# Phonon dips in tight binding: the Varma–Weber result at the H point of a bcc metal

## Conventions and result

- One atom of mass $M$ per cell, $N$ cells, sites $\mathbf R_l$, displacements $\mathbf u_l=N^{-1/2}\sum_{\mathbf q}\mathbf U_{\mathbf q}e^{i\mathbf q\cdot\mathbf R_l}$. Repeated Cartesian indices $a,b$ are summed.
- Energy to second order: $E=E_0+\tfrac12\sum_{\mathbf q}U^*_{\mathbf q a}D_{ab}(\mathbf q)U_{\mathbf q b}$. The eigenvalues of $D$ are $M\omega^2$.
- Orthonormal orbitals ride with the atoms. The one-electron Hamiltonian $h$ has fixed on-site terms and hopping blocks $t(\mathbf R_l+\mathbf u_l-\mathbf R_m-\mathbf u_m)$, with $t(-\mathbf R)=t(\mathbf R)^\dagger$ and finite range. Spin gives a factor 2.
- The rest of the energy is a finite-range pair potential $\phi$.
- $t_a=\partial_a t$, $t_{ab}=\partial_a\partial_b t$, $h(\mathbf k)=\sum_{\mathbf R}t(\mathbf R)e^{-i\mathbf k\cdot\mathbf R}$, $\Gamma_a(\mathbf k)=\sum_{\mathbf R}t_a(\mathbf R)e^{-i\mathbf k\cdot\mathbf R}$.
- $A_{\mathbf k\nu}$ is the eigenvector of $h(\mathbf k)$ with energy $E_{\mathbf k\nu}$ and occupation $f_{\mathbf k\nu}$ per spin.

**Result**, for $\mathbf q$ not a reciprocal-lattice vector: $D=D^{\rm short}+D^{(2)}$ with

$$D^{(2)}_{ab}(\mathbf q)=-\frac2N\sum_{\mathbf k\mu\nu}g_a^*g_b\,\frac{f_{\mathbf k\nu}-f_{\mathbf k+\mathbf q\,\mu}}{E_{\mathbf k+\mathbf q\,\mu}-E_{\mathbf k\nu}},\qquad g_a=A^\dagger_{\mathbf k+\mathbf q\,\mu}\,[\Gamma_a(\mathbf k)-\Gamma_a(\mathbf k+\mathbf q)]\,A_{\mathbf k\nu}.$$

At equal energies the fraction stands for $-f'(E_{\mathbf k\nu})$ at $T>0$, and for 0 at equal occupation at $T=0$.

For one orbital and one neighbour shell of radius $d$, with $t_a=-\kappa(R_a/d)\,t$,

$$g_a=\frac{i\hbar\kappa}{d}\,[v_a(\mathbf k+\mathbf q)-v_a(\mathbf k)].$$

## Route 1: second-order energy

**Expand the hopping.** With $\mathbf s=\mathbf u_l-\mathbf u_m$, the block $lm$ changes by $s_at_a+\tfrac12s_as_bt_{ab}$.

**Linear term.** Call it $V$. Between Bloch states, $\mathbf u_l$ contributes $e^{-i\mathbf k\cdot\mathbf R}$ and $\mathbf u_m$ contributes $e^{-i(\mathbf k+\mathbf q)\cdot\mathbf R}$, so

$$\langle\mathbf k+\mathbf q\,\mu|V|\mathbf k\nu\rangle=N^{-1/2}U_{\mathbf qa}\,g_a .$$

Its expectation value in the undisplaced state vanishes. At $T=0$ its second-order energy, spin included, is

$$-2\sum_{i\,\rm occ,\;j\,\rm empty}\frac{|V_{ji}|^2}{E_j-E_i}=-\sum_{ij}|V_{ji}|^2\frac{f_i-f_j}{E_j-E_i}.$$

The right side leaves out pairs of equal occupation and counts every other pair twice, and each term is symmetric under $i\leftrightarrow j$, hence the halved prefactor. Inserting $V_{ji}$ gives

$$-\frac1N\sum_{\mathbf q}U^*_{\mathbf qa}U_{\mathbf qb}\sum_{\mathbf k\mu\nu}g_a^*g_b\frac{f_{\mathbf k\nu}-f_{\mathbf k+\mathbf q\mu}}{E_{\mathbf k+\mathbf q\mu}-E_{\mathbf k\nu}} .$$

Comparison with $\tfrac12U^*DU$ yields $D^{(2)}$.

**Quadratic term.** Let $\rho^0$ be the undisplaced density matrix per spin, with blocks $\rho^0_{ml}=\rho^0(\mathbf R_m-\mathbf R_l)$. Since $|1-e^{i\mathbf q\cdot\mathbf R}|^2=2(1-\cos\mathbf q\cdot\mathbf R)$, first-order perturbation theory and the pair potential give

$$D^{\rm short}_{ab}=\sum_{\mathbf R}(1-\cos\mathbf q\cdot\mathbf R)\{4\,{\rm Re\,tr}[t_{ab}(\mathbf R)\rho^0(-\mathbf R)]+\phi_{ab}(\mathbf R)\}.$$

This is a finite sum of cosines, smooth in $\mathbf q$. Any singular structure sits in $D^{(2)}$.

**Velocity form.** For one orbital, $\hbar v_a=\partial E/\partial k_a=-i\sum_{\mathbf R}R_at\,e^{-i\mathbf k\cdot\mathbf R}$. Hence $\Gamma_a=-(\kappa/d)\sum_{\mathbf R}R_at\,e^{-i\mathbf k\cdot\mathbf R}=-i\hbar\kappa v_a/d$, and $g_a=\Gamma_a(\mathbf k)-\Gamma_a(\mathbf k+\mathbf q)$ takes the stated form.

## Route 2: forces from the density operator

**Force.** With $\rho=f(h)$ at fixed chemical potential, the Hellmann–Feynman theorem for the grand potential gives the electronic force $F_{la}=-2\,{\rm Tr}[\rho\,\partial h/\partial u_{la}]$. By definition of $D$, the total force obeys $D_{ab}U_b=-N^{-1/2}\sum_le^{-i\mathbf q\cdot\mathbf R_l}F_{la}$.

**Force operator.** Let $h_a$ have blocks $t_a(\mathbf R_l-\mathbf R_m)$ and let $\mathbf X$ be the site-position operator. Then

$$W_a\equiv N^{-1/2}\sum_le^{i\mathbf q\cdot\mathbf R_l}\frac{\partial h}{\partial u_{la}}\Big|_0=N^{-1/2}[e^{i\mathbf q\cdot\mathbf X},h_a].$$

The perturbation is $V=W_bU_b$, and the projected force needs $W_a^\dagger$.

**Response.** $\rho$ commutes with $h$. To first order $[h_0,\rho_1]+[V,\rho_0]=0$, so

$$(\rho_1)_{ij}=V_{ij}\frac{f_i-f_j}{E_i-E_j},$$

with limit $V_{ij}f'(E_i)$ at equal energies, because $\rho=f(h)$ with smooth $f$. $V$ has no diagonal Bloch elements, so the electron number does not change at first order.

**Collect.** The response part is

$$D^{(2)}_{ab}=2\sum_{ij}(W_a)^*_{ij}(W_b)_{ij}\frac{f_i-f_j}{E_i-E_j}.$$

Set $i=(\mathbf k+\mathbf q,\mu)$ and $j=(\mathbf k,\nu)$. Since $e^{i\mathbf q\cdot\mathbf X}$ shifts $\mathbf k$ by $\mathbf q$, $(W_a)_{ij}=N^{-1/2}g_a$, and the stated $D^{(2)}$ follows.

The part with $\rho_0$ held fixed has force $-4\sum_m(\mathbf u_l-\mathbf u_m)_b\,{\rm Re\,tr}[t_{ab}(\mathbf R_l-\mathbf R_m)\rho^0_{ml}]$. Its projection, plus that of the pair forces, is $D^{\rm short}$.

**Velocity form.** On one shell $h_a=-(\kappa/d)[X_a,h_0]$. With $[X_a,h_0]=i\hbar v_a$,

$$W_a=-\frac{i\hbar\kappa}{d\sqrt N}[e^{i\mathbf q\cdot\mathbf X},v_a],$$

whose one-orbital matrix element is $N^{-1/2}(i\hbar\kappa/d)[v_a(\mathbf k+\mathbf q)-v_a(\mathbf k)]$.

## Where the dips sit

Let $\mathbf q$ join flat parallel Fermi-surface patches with normal $\mathbf n$ and velocities $\pm v\mathbf n$. At distance $\delta$ from the patch the energies are $\pm\hbar v\delta$ from the Fermi level, and

$$\frac{|g_a|^2}{|E_{\mathbf k+\mathbf q}-E_{\mathbf k}|}=\frac{2\kappa^2\hbar v\,n_a^2}{d^2|\delta|}.$$

Integration over $\delta$ gives a logarithm with weight proportional to $v$. For equal velocities $g_a=0$. Large and opposite velocities therefore make the dip.

## Model bcc metal with the mass of Mo

Assumed model: one orbital, eight neighbours at $d=\sqrt3a/2$, hopping $-t_0$, half filling. With $c_j=\cos(k_ja/2)$, $E_{\mathbf k}=-8t_0c_xc_yc_z$ and the Fermi level is 0.

**Along $\Gamma$–H.** Take $\mathbf q=(q,0,0)$, $\varphi=qa/4$ (H is $\varphi=\pi/2$), $\theta=k_xa/2+\varphi$, $p=c_yc_z$. Then

$$E_{\mathbf k+\mathbf q}-E_{\mathbf k}=16t_0p\sin\theta\sin\varphi,\qquad |g_x|^2=\tfrac{256}{3}\kappa^2t_0^2p^2\cos^2\theta\sin^2\varphi .$$

At $T=0$ one state is filled and the other empty when $\cos^2\theta<\sin^2\varphi$. The zone averages are $\langle|p|\rangle=4/\pi^2$ and, over the allowed $\theta$, $\langle\cos^2\theta/|\sin\theta|\rangle=(2/\pi)({\rm artanh}\,S-S)$ with $S=\sin\varphi$. So

$$D^{(2)}_{xx}=-C\,S\,({\rm artanh}\,S-S),\qquad C=\frac{256\,\kappa^2t_0}{3\pi^3}.$$

The series ${\rm artanh}\,S-S=S^3/3+S^5/5+\dots$ has positive terms: $D^{(2)}_{xx}$ falls steadily towards H and diverges there. H joins the planes $k_x=\pm\pi/a$, where $\hbar|v_x|=4t_0a|p|$ with opposite signs.

With assumed $t_0=$ 0.5 eV and $\kappa=$ 1 Å$^{-1}$, at $T=0$:

| $q/q_{\rm H}$ | $D^{(2)}_{xx}$ (eV/Å$^2$) |
|---|---|
| 1/2 | −0.170 |
| 3/4 | −0.878 |
| 7/8 | −1.80 |
| 15/16 | −2.76 |

**At H, $T>0$.** Now $E_{\mathbf k+\mathbf q}=-E_{\mathbf k}$, and the occupation difference is a hyperbolic tangent:

$$D^{(2)}_{xx}({\rm H})=-\tfrac{32}{3}\kappa^2t_0\Big\langle\frac{|p|\cos^2\theta}{|\sin\theta|}\tanh(\Lambda|p\sin\theta|)\Big\rangle,\qquad \Lambda=\frac{4t_0}{k_BT}.$$

For large $B=\Lambda|p|$, split the $\theta$ integral over $(0,\pi/2)$ at $\delta$ with $1/B\ll\delta\ll1$. The lower part is $\ln(4B\delta/\pi)+\gamma_E$, with $\gamma_E$ Euler's constant, and the upper part is $\ln(2/\delta)-1$. The sum is $\ln(8B/\pi)+\gamma_E-1$. With $\int_0^{\pi/2}\cos y\ln\cos y\,dy=\ln2-1$ for each of $y$ and $z$, the limit $k_BT\ll t_0$ is

$$D^{(2)}_{xx}({\rm H})\to-C\Big[\ln\frac{128\,t_0}{\pi k_BT}+\gamma_E-3\Big].$$

At 300 K this gives −5.84 eV/Å$^2$, within one percent of the full average. Doubling $T$ in this limit raises $D^{(2)}_{xx}({\rm H})$ by $C\ln2=$ 0.954 eV/Å$^2$.

The plot below shows $D^{(2)}_{xx}$ along $\Gamma$–H at $T=0$ for $t_0=$ 0.5 eV and $\kappa=$ 1 Å$^{-1}$; the horizontal line marks the value at H itself at 300 K, from the low-temperature limit. The curve is nearly flat at small $q$ and steepens towards H, where it diverges. It passes below the line only very close to H.

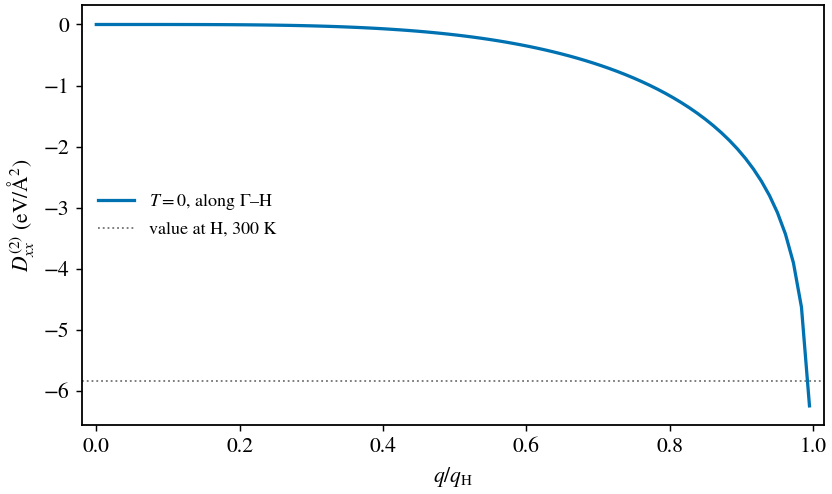

Cubic symmetry makes $D({\rm H})$ a multiple of the unit matrix. With an assumed $D^{\rm short}({\rm H})=$ 15 eV/Å$^2$ and $M=$ 95.95 amu, $\hbar\omega$ at H drops from 25.6 meV without $D^{(2)}$ to 20.0 meV with it. These are the model's values, not those of Mo.

## What each route assumes

**Both:** static electronic response, independent electrons, orthonormal orbitals, fixed on-site terms, finite-range hopping and pair potential. The velocity form adds one orbital and one shell with a purely radial hopping gradient.

**Route 1:** $T=0$ and a finite crystal whose highest occupied level is completely filled, so that no denominator between an occupied and an empty state vanishes; pairs of equal occupation are left out. The limit $N\to\infty$ comes last.

**Route 2:** thermal equilibrium, $\rho=f(h)$ with smooth $f$, at fixed chemical potential. It covers $T>0$ directly, and the second derivative it yields is that of the grand potential.